# Appendix: Vibrational quanta of adsorbed hydrogen from Doppler widths in resonance profiling

## A.1 Readings and unknowns

A beam of nitrogen-15 ions is scanned in energy across the resonance of the reaction $^{1}\mathrm{H}(^{15}\mathrm{N},\alpha\gamma)^{12}\mathrm{C}$ at 6.385 MeV. The target is a model layer of hydrogen adsorbed on tungsten at a temperature $T$ of 300 K, with a standard error of 3 K. The angle $\theta$ is measured between the beam and the surface normal.

Each scan is fitted with a Voigt profile, the convolution of a Lorentzian and a Gaussian. The Lorentzian describes the natural resonance line and has the same width in all scans. The table gives the standard deviation of the Gaussian part, in laboratory energy. The beam's own energy spread is read separately, without the adsorbate. All readings were made for this exercise and rounded as data are; their errors are independent standard errors that include rounding.

| Reading | Symbol | Value (keV) | Standard error (keV) |
|---|---|---|---|
| Beam alone | $s_b$ | 1.50 | 0.05 |
| Layer, $\theta=0$ | $s_0$ | 3.91 | 0.03 |
| Layer, $\theta_1=$ 60° | $s_1$ | 3.46 | 0.03 |
| Layer, $\theta_2=$ 30° | $s_2$ | 3.74 | 0.03 |

The unknowns are two vibrational quanta of the hydrogen: $\hbar\omega_z$ for motion along the surface normal, and $\hbar\omega_x$ for motion along the surface in the plane of tilt. The readings $s_b$, $s_0$ and $s_1$ determine them. The reading $s_2$ is held back as a test of the model.

## A.2 Premises

1. The motion is nonrelativistic. The resonance selects a relative speed, and factors that vary slowly with energy are constant across the line.
2. The reaction is fast compared with a vibration, so that it samples the instantaneous velocity of the hydrogen.
3. The hydrogen atoms are independent harmonic oscillators in thermal equilibrium. The tungsten atoms are fixed, the oscillating mass is $m_H$, and $z$ and $x$ are principal axes of the vibration.
4. The beam is parallel. Its energy deviations are Gaussian and independent of the hydrogen motion, and energy loss in the layer adds no width.

The masses are $M_1=$ 15.0001 amu for the ion and $m_H=$ 1.00783 amu for hydrogen. They and the resonance energy are taken as free of error. The word "variance" below refers to the Gaussian part of the line, since a Lorentzian has no finite variance.

## A.3 From hydrogen velocity to ion energy

Let $E_R$ be the resonance energy for hydrogen at rest. The selected relative speed is then

$$v_R=\sqrt{\frac{2E_R}{M_1}} .$$

A hydrogen atom has a velocity component $u$ along the beam, positive in the direction of the ions, and a component of magnitude $u_\perp$ across it. An ion of speed $v_1$ meets the resonance when

$$(v_1-u)^2+u_\perp^2=v_R^2,\qquad v_1=u+\sqrt{v_R^2-u_\perp^2}.$$

Its laboratory energy, expanded to second order in the hydrogen velocity, is

$$E_1=\tfrac12M_1v_1^2=E_R+M_1v_Ru+\tfrac12M_1\left(u^2-u_\perp^2\right)+\dots$$

The transverse component is absent from the linear term. To first order the line therefore records the velocity distribution along the beam. An atom that recedes from the ions requires a higher ion energy, which fixes the positive sign of the linear term.

Since $\langle u\rangle=0$ in equilibrium, the variance of the linear term is

$$V=M_1^2v_R^2\langle u^2\rangle=2M_1E_R\langle u^2\rangle .$$

The size of the next term can be found for motion along the beam alone. There $E_1=\tfrac12M_1(v_R+u)^2$ holds without expansion, and a Gaussian $u$ gives

$$\operatorname{Var}E_1=M_1^2v_R^2\langle u^2\rangle+\tfrac12M_1^2\langle u^2\rangle^2 .$$

The second term divided by the first is $\langle u^2\rangle/2v_R^2=V/8E_R^2$. With the Doppler variance at normal incidence, $V=s_0^2-s_b^2$, this ratio is 4.00 × 10⁻⁸. The linear term is used from here on.

## A.4 The oscillator at finite temperature

In level $n$ of a harmonic oscillator the mean kinetic energy is half the level energy $\hbar\omega(n+\tfrac12)$. Hence

$$\langle u^2\rangle_n=\frac{\hbar\omega}{m_H}\left(n+\tfrac12\right).$$

With $x=\hbar\omega/2k_BT$, the Boltzmann weights are proportional to $e^{-(2n+1)x}$. Their sum is

$$Z=\sum_{n=0}^{\infty}e^{-(2n+1)x}=\frac{1}{2\sinh x},$$

and the thermal mean follows from its logarithmic derivative:

$$\left\langle n+\tfrac12\right\rangle=-\frac12\frac{d\ln Z}{dx}=\tfrac12\coth x .$$

The velocity variance is $\langle u^2\rangle=(\hbar\omega/2m_H)\coth x$. Inserted into $V$, it gives the Doppler variance for an oscillator aligned with the beam:

$$V=\Lambda\,\hbar\omega\coth\frac{\hbar\omega}{2k_BT},\qquad \Lambda=\frac{M_1}{m_H}E_R .$$

Here $\Lambda$ is 95.0 MeV. By Bloch's theorem the velocity distribution of a harmonic oscillator in thermal equilibrium is Gaussian at every temperature, so the Doppler part of the line has the Gaussian form used in the fit.

The two limits follow from $\coth x$. For $k_BT\gg\hbar\omega$ the variance tends to $2\Lambda k_BT$, which does not contain the frequency. For $T\to0$ it tends to $\Lambda\hbar\omega$, which is finite and is due to zero-point motion along the beam.

It is convenient to divide the variance by $\Lambda$ and to define

$$\varepsilon=\frac{V}{\Lambda}=\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.$$

Since $\langle u^2\rangle=\varepsilon/2m_H$, the energy $\varepsilon$ is four times the mean kinetic energy of motion along the chosen axis.

## A.5 Tilted incidence

At the angle $\theta$ the velocity component along the beam is $u=u_z\cos\theta+u_x\sin\theta$, with the positive axes chosen accordingly. Motions along different principal axes are uncorrelated, so the cross term averages to zero. Independent Gaussian variances add, and the observed variance is

$$s^2(\theta)=s_b^2+\Lambda\left[\varepsilon_z\cos^2\theta+\varepsilon_x\sin^2\theta\right].$$

With $c=\cos^2\theta_1$, the scans at $\theta=0$ and $\theta_1$ give

$$\varepsilon_z=\frac{s_0^2-s_b^2}{\Lambda},\qquad
\varepsilon_x=\frac1\Lambda\left[\frac{s_1^2-c\,s_0^2}{1-c}-s_b^2\right].$$

The beam variance has to come from a separate reading. In $s^2(\theta)$ a constant can be moved from $s_b^2$ into both $\Lambda\varepsilon_z$ and $\Lambda\varepsilon_x$ without a change at any angle. If the beam spread were left out, both $\varepsilon_z$ and $\varepsilon_x$ would come out too large by $s_b^2/\Lambda$, here 23.7 meV.

## A.6 Test of the angular law

The observed variance is linear in $\cos^2\theta$. With $c_2=\cos^2\theta_2$, the first two layer readings therefore predict the third:

$$s_2^2=\frac{(c_2-c)\,s_0^2+(1-c_2)\,s_1^2}{1-c}.$$

The beam variance has dropped out, because the two weights add up to one. The residual $r$, defined as the left side minus the right side, is −0.195 keV². Differentiation gives its standard error,

$$\sigma_r^2=(2s_2\delta_2)^2+\left[\frac{c_2-c}{1-c}\,2s_0\delta_0\right]^2+\left[\frac{1-c_2}{1-c}\,2s_1\delta_1\right]^2,$$

where $\delta_i$ is the standard error of $s_i$. The result is $\sigma_r=$ 0.282 keV². The residual is smaller in magnitude than its standard error, so the third scan agrees with the angular law. This test leaves $s_b$ unchecked, since the prediction does not contain it.

## A.7 Inversion for the quanta

The readings give $\varepsilon_z=$ 137.2 meV and $\varepsilon_x=$ 90.7 meV. For each axis the dimensionless equation to solve is

$$x\coth x=q,\qquad q=\frac{\varepsilon}{2k_BT},\qquad \hbar\omega=2k_BT\,x .$$

The left side tends to 1 as $x\to0$, and its derivative is

$$g(x)=\frac{d}{dx}\left(x\coth x\right)=\coth x-\frac{x}{\sinh^2x}=\frac{\sinh2x-2x}{2\sinh^2x}.$$

This is positive for $x>0$, because $\sinh2x>2x$. The left side also grows without bound. A solution therefore exists for every $q>1$, and it is unique. The condition $q>1$ means that the Doppler variance exceeds its classical value $2\Lambda k_BT$.

Both axes meet this condition:

| Axis | $q$ | $x$ | $g(x)$ | $\hbar\omega$ (meV) |
|---|---|---|---|---|
| Normal, $z$ | 2.65 | 2.63 | 0.955 | 136 |
| Along the surface, $x$ | 1.75 | 1.62 | 0.807 | 83.9 |

The difference $\varepsilon-\hbar\omega$ is the thermal part of $\varepsilon$. It is 1.4 meV for the normal axis and 6.8 meV for the axis along the surface. Setting $\hbar\omega=\varepsilon$, as would be right at zero temperature, would bias the two quanta upward by these amounts.

At which quanta may the thermal part of $\varepsilon$ be neglected? The plot shows $\varepsilon$ against $\hbar\omega$ at a fixed temperature of 300 K, together with its classical and zero-temperature limits and the two inferred solutions. The full curve starts at the classical value and approaches the line $\varepsilon=\hbar\omega$ as the quantum grows: the solution for the normal axis lies almost on that line, while the one for the axis along the surface is still clearly above it.

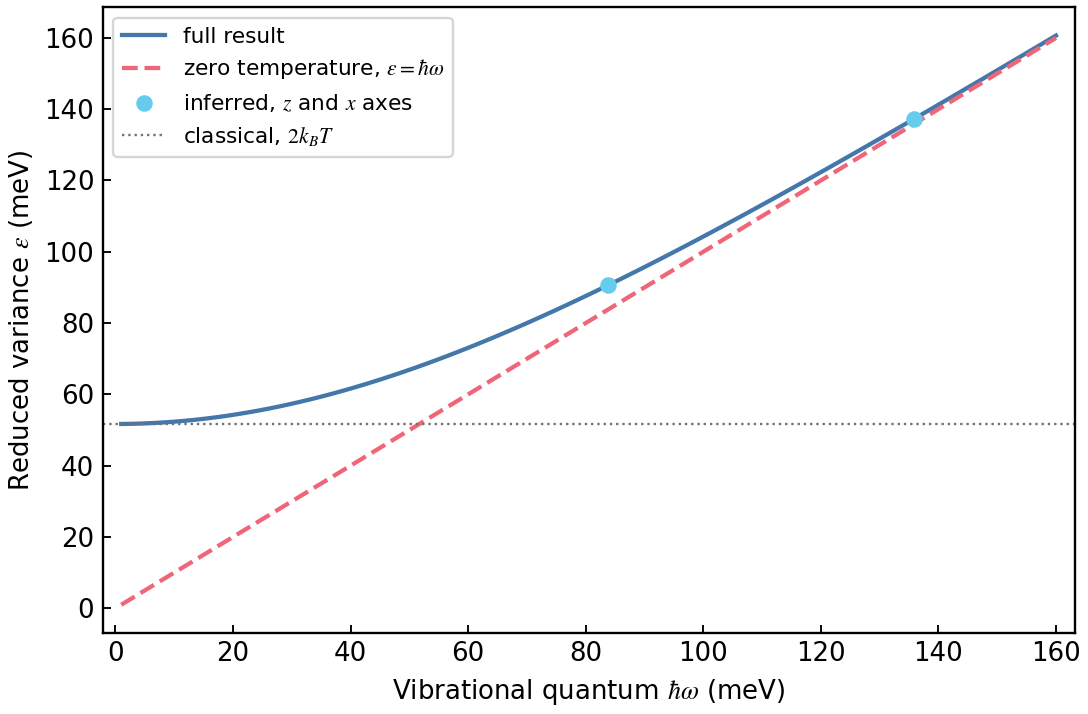

## A.8 How the errors carry through

Small changes in the readings change the reduced variances by

$$d\varepsilon_z=\frac{2s_0\,ds_0-2s_b\,ds_b}{\Lambda},$$

$$d\varepsilon_x=\frac1\Lambda\left[\frac{2s_1\,ds_1-2c\,s_0\,ds_0}{1-c}-2s_b\,ds_b\right].$$

The temperature enters at the inversion. At fixed $\hbar\omega$,

$$\frac{\partial\varepsilon}{\partial T}=\frac{(\hbar\omega)^2}{2k_BT^2\sinh^2x}=\frac{2k_Bx^2}{\sinh^2x},$$

while at fixed $T$ the derivative $\partial\varepsilon/\partial(\hbar\omega)$ equals $g(x)$. The total differential of $\varepsilon(\hbar\omega,T)$, solved for the change in the quantum, is

$$d(\hbar\omega)=\frac{1}{g(x)}\left[d\varepsilon-\frac{2k_Bx^2}{\sinh^2x}\,dT\right].$$

A reading raised by one standard error shifts the inferred quanta by the following signed amounts:

| Reading raised | Shift of $\hbar\omega_z$ (meV) | Shift of $\hbar\omega_x$ (meV) |
|---|---|---|
| $s_b$ | −1.65 | −1.96 |
| $s_0$ | 2.59 | −1.02 |
| $s_1$ | 0 | 3.61 |
| $T$ | −0.0791 | −0.285 |

The errors of the readings are independent, so the variance of each quantum is the sum of the squares in its column. The results are

$\hbar\omega_z=$ 135.8 ± 3.1 meV,

$\hbar\omega_x=$ 83.9 ± 4.2 meV.

The thermal part of $\varepsilon_x$ is larger than the standard error of $\hbar\omega_x$, so the hyperbolic factor is needed for the axis along the surface. For the normal axis the thermal part is smaller than the standard error.

The two quanta share readings, and their covariance is the sum over rows of the products of the two shifts. The rows for $s_b$ and $T$ contribute positively. The row for $s_0$ contributes negatively, because a larger $s_0$ raises $\varepsilon_z$ and lowers $\varepsilon_x$. The correlation coefficient is 0.048. With the covariance $C$ included, the difference of the quanta has the variance $\sigma_z^2+\sigma_x^2-2C$, which gives

$\hbar\omega_z-\hbar\omega_x=$ 51.9 ± 5.1 meV.

The linear treatment can be compared with a repeated inversion. With $s_1$ raised by its full standard error and the other readings kept, the solution for $\hbar\omega_x$ moves by 3.59 meV, against the linear value of 3.61 meV in the table.

## A.9 Choice of the tilt

The error of $\varepsilon_x$ depends on the tilt through $c$. Its variance from the width readings is

$$\sigma^2(\varepsilon_x)=\frac{1}{\Lambda^2}\left[\frac{(2s_1\delta_1)^2+c^2(2s_0\delta_0)^2}{(1-c)^2}+(2s_b\delta_b)^2\right].$$

Suppose that $\delta_1$ stays the same at all angles. As $c$ increases, the denominator $(1-c)^2$ falls. The numerator rises, since $\varepsilon_z>\varepsilon_x$ makes $s_1^2$ an increasing function of $c$. The error therefore decreases steadily toward grazing incidence, within the premises of section A.2.

At the tilt used here the standard error of $\varepsilon_x$ is 3.41 meV. In the grazing limit $c\to0$ the model gives 2.61 meV. The term from $s_b$ is independent of the tilt and sets a lower bound of $2s_b\delta_b/\Lambda$, or 1.58 meV, that no choice of angle removes.

## A.10 The zero-point width

A classical oscillator would have $\varepsilon=2k_BT$ on both axes, which is 51.7 meV at the temperature of the readings. The inferred $\varepsilon_z$ exceeds this by 28.7 standard errors of the difference, and $\varepsilon_x$ by 11.3. These errors include that of the temperature.

The share of the Doppler variance that remains at zero temperature, at unchanged frequency, is

$$\frac{\Lambda\hbar\omega}{\Lambda\hbar\omega\coth x}=\tanh x .$$

It is 99.0 % for the normal axis and 92.5 % for the axis along the surface.

For a beam along the normal, the zero-point standard deviation and its error are

$$\sigma_{00}=\sqrt{\Lambda\hbar\omega_z},\qquad \delta\sigma_{00}=\frac{\sigma_{00}}{2}\,\frac{\delta(\hbar\omega_z)}{\hbar\omega_z}.$$

The readings give $\sigma_{00}=$ 3.59 ± 0.04 keV. The full width at half maximum of this Gaussian is $2\sqrt{2\ln2}\,\sigma_{00}$, or 8.46 keV. The corresponding root-mean-square velocity of the hydrogen, $\sqrt{\hbar\omega_z/2m_H}$, is 2550 m/s.

Cooling the layer to zero temperature at unchanged frequency would lower the normal-incidence reading from $s_0$ to $\sqrt{s_b^2+\Lambda\hbar\omega_z}$, a change of 0.017 keV. This is less than the standard error of $s_0$. A pair of scans at these two temperatures, with the same error, would thus leave the thermal narrowing unresolved. The quantum $\hbar\omega_z$ follows from the absolute width and the separate beam reading.